# How Long Should a Mach-Zehnder Phase Shifter Be?

A longer phase shifter turns the same voltage into more phase, but it also absorbs more light. The optical modulation amplitude (OMA), the difference between the two output power levels, therefore has a maximum at a finite length:

$$L^*=\frac{1}{k}\arctan\frac{k}{a}.$$

Here $a$ is the power attenuation per unit length and $k$ is the peak excursion of the phase difference per unit length.

## Model and conventions

- The splitter and combiner are lossless and balanced, and $P_0$ is the input power.
- Both arms have the same length $L$ and the same attenuation $a$, independent of voltage. A loss $a_{\rm dB}$ in dB per length gives $a=(\ln 10/10)\,a_{\rm dB}$.
- The phase is linear in voltage. The efficiency $V_\pi L$, treated as one symbol, is the voltage change times the length that shifts one arm by $\pi$.
- The arms receive complementary signals, each with peak-to-peak swing $V$. The voltage is uniform along the arm and settles to its two levels.

Each arm moves by $\pm V/2$ about its bias, in opposite directions, so the phase difference moves by $\pm kL$ with

$$k=\frac{\pi V}{V_\pi L}.$$

At quadrature the two output levels are

$$P_\pm=\frac{P_0}{2}e^{-aL}\left[1\pm\sin(kL)\right],$$

and their difference gives

$$M\equiv\frac{\rm OMA}{P_0}=e^{-aL}\sin(kL).$$

For $kL>\pi$ the OMA is the magnitude of this expression.

## Finding the maximum

The derivative is

$$\frac{dM}{dL}=e^{-aL}\left[k\cos(kL)-a\sin(kL)\right].$$

For $0<kL<\pi$ its sign is that of $\cot(kL)-a/k$, which decreases steadily with $L$. There is thus one stationary point, a maximum, at $\tan(kL)=k/a$. Longer devices cannot beat it, because $|M(L+\pi/k)|=e^{-\pi a/k}|M(L)|$.

## Dimensional analysis

The five quantities OMA, $P_0$, $L$, $a$ and $k$ involve two dimensions, power and length. Three dimensionless groups remain: $M$, $x=aL$ and

$$r=\frac{k}{a}=\frac{\pi V}{a\,V_\pi L}.$$

The problem becomes $M=e^{-x}\sin(rx)$, with optimum

$$x^*=\frac{\arctan r}{r},\qquad M^*=\frac{r}{\sqrt{1+r^2}}\,\exp\left(-\frac{\arctan r}{r}\right).$$

The best OMA depends on voltage, efficiency and loss through $r$ alone. Halving the loss and doubling the voltage both double $r$, so they give the same $M^*$. The optimum lengths differ: since $L^*=x^*/a$, the device with halved loss is twice as long as the one with doubled voltage.

Differentiating $\ln M^*$ gives a scaling exponent:

$$\frac{d\ln M^*}{d\ln r}=\frac{\arctan r}{r}=aL^*.$$

A small fractional increase in voltage thus raises the best OMA by $aL^*$ times that fraction. The exponent tends to 1 for weak drive and to 0 for strong drive.

## Weak drive or high loss: $r\ll1$

Insert $\arctan r=r-r^3/3+\dots$ into the optimum:

$$L^*=\frac1a\left(1-\frac{r^2}{3}+\dots\right)=\frac1a-\frac{k^2}{3a^3}+\dots$$

For the amplitude, take the logarithm. The exponential contributes $-1+r^2/3$ and the square root contributes $-r^2/2$, so

$$M^*=\frac{r}{e}\left(1-\frac{r^2}{6}+\dots\right).$$

The length loses its dependence on voltage, and the OMA is proportional to $V$. The propagation loss at the optimum tends to $10/\ln10$, or 4.34 dB, whatever the value of $a$.

Choosing $L=1/a$ instead of $L^*$ gives $M=e^{-1}\sin r$. Expanding the logarithm of its ratio to $M^*$, the terms in $r^2$ cancel and the fourth-order terms are $-r^4/180-r^4/20$. The fractional OMA penalty is therefore $r^4/18$ to leading order.

## Strong drive or low loss: $r\gg1$

Now use $\arctan r=\pi/2-1/r+\dots$:

$$L^*=\frac{\pi}{2k}-\frac{a}{k^2}+\dots$$

The logarithm of the amplitude is $-\pi/(2r)+1/(2r^2)+\dots$, hence

$$M^*=1-\frac{\pi}{2r}+\left(\frac12+\frac{\pi^2}{8}\right)\frac1{r^2}+\dots$$

The length approaches that of a full swing between the transmission minimum and maximum. Loss shortens it by $a/k^2$.

## Length and power at fixed $a$ and $k$

For a short device, expanding both factors gives $M=kL(1-aL+\dots)$: phase accumulates first, and absorption supplies the leading correction. For a long device, $|M|\le e^{-aL}$, with nulls at multiples of $\pi/k$.

Near the optimum, the second derivative is $-(a^2+k^2)M^*$. A small length error $\delta$ therefore costs the fraction

$$\frac{\Delta M}{M^*}=\frac{(a^2+k^2)\,\delta^2}{2}.$$

Input power scales the OMA linearly and leaves $L^*$ unchanged.

## Where the crossovers lie

Three values of $r$ mark the transition:

1. **$r=1$: equal rates.** Here $k=a$ and $kL^*=\pi/4$. The series for $L^*$ in powers of $r$ converges up to this point, and the series in powers of $1/r$ converges from it onward.
2. **$r=\pi/2$: length asymptotes meet.** Here $1/a=\pi/(2k)$, and the true optimum is 0.639 times this common length.
3. **$r=e$: amplitude asymptotes meet.** Here $r/e=1$, while the true $M^*$ is 0.600.

Since $\arctan r$ is smaller than both $r$ and $\pi/2$, the optimum length is below both $1/a$ and $\pi/(2k)$ at every finite positive $r$.

## Numbers for a silicon-insulator-silicon modulator

Take a loss of 6 dB/mm, a swing of 0.8 V on each arm and an assumed efficiency $V_\pi L$ of 2 V mm. The results below belong to this model device.

| Quantity | Value |
|---|---|
| Attenuation $a$ | 1.38 mm⁻¹ |
| Phase rate $k$ | 1.26 rad/mm |
| Ratio $r$ | 0.910 |
| Optimum length $L^*$ | 0.587 mm |
| Weak-drive length $1/a$ | 0.724 mm |
| Full-swing length $\pi/(2k)$ | 1.25 mm |
| Propagation loss at $L^*$ | 3.52 dB |
| OMA divided by $P_0$ | 0.299 |
| Extinction ratio $P_+/P_-$ | 7.09 dB |

The crossovers at $r=1$, $\pi/2$ and $e$ correspond to swings of 0.880 V, 1.38 V and 2.39 V. The chosen swing lies below all three.

Using $1/a$ as the length costs 2.86 % of the best OMA. Using the full-swing length costs 40.5 %. By the quadratic estimate, a 1 % OMA penalty corresponds to a length error of 0.0757 mm in either direction.

The maximum of the OMA moves to shorter lengths as the swing grows. The curves show $M$ against $L$ for swings of 0.4 V, 0.8 V and 1.6 V, with the loss fixed at 6 dB/mm and $V_\pi L$ at 2 V mm. The vertical line marks the weak-drive length $1/a$, and all three maxima lie to its left.

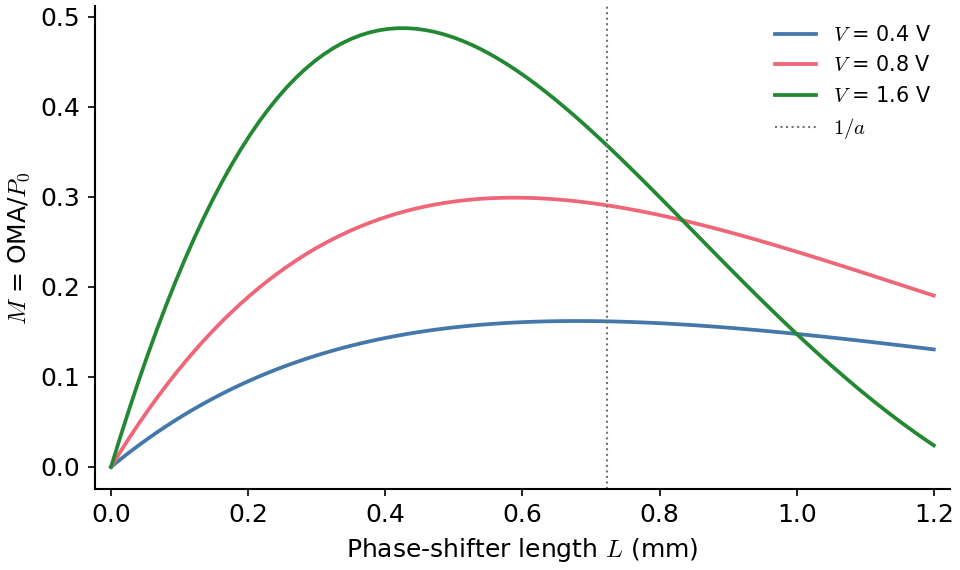

The next table varies the swing at fixed loss and efficiency. The two-term length uses the weak-drive expansion for $r<1$ and the strong-drive expansion for $r>1$.

| $V$ (V) | $r$ | $L^*$ (mm) | Two-term length (mm) | $M^*$ |
|---|---|---|---|---|
| 0.2 | 0.227 | 0.712 | 0.711 | 0.0829 |
| 0.4 | 0.455 | 0.679 | 0.674 | 0.162 |
| 0.8 | 0.910 | 0.587 | 0.524 | 0.299 |
| 1.6 | 1.82 | 0.425 | 0.406 | 0.487 |
| 3.2 | 3.64 | 0.259 | 0.258 | 0.674 |

Because $V$ and $V_\pi L$ enter as a ratio, the table also covers changes in efficiency: halving $V_\pi L$ at fixed swing has the same effect as doubling $V$. At the chosen operating point the scaling exponent is 0.811, so a small fractional increase in swing, with the length re-optimised, raises the OMA by 0.811 times that fraction.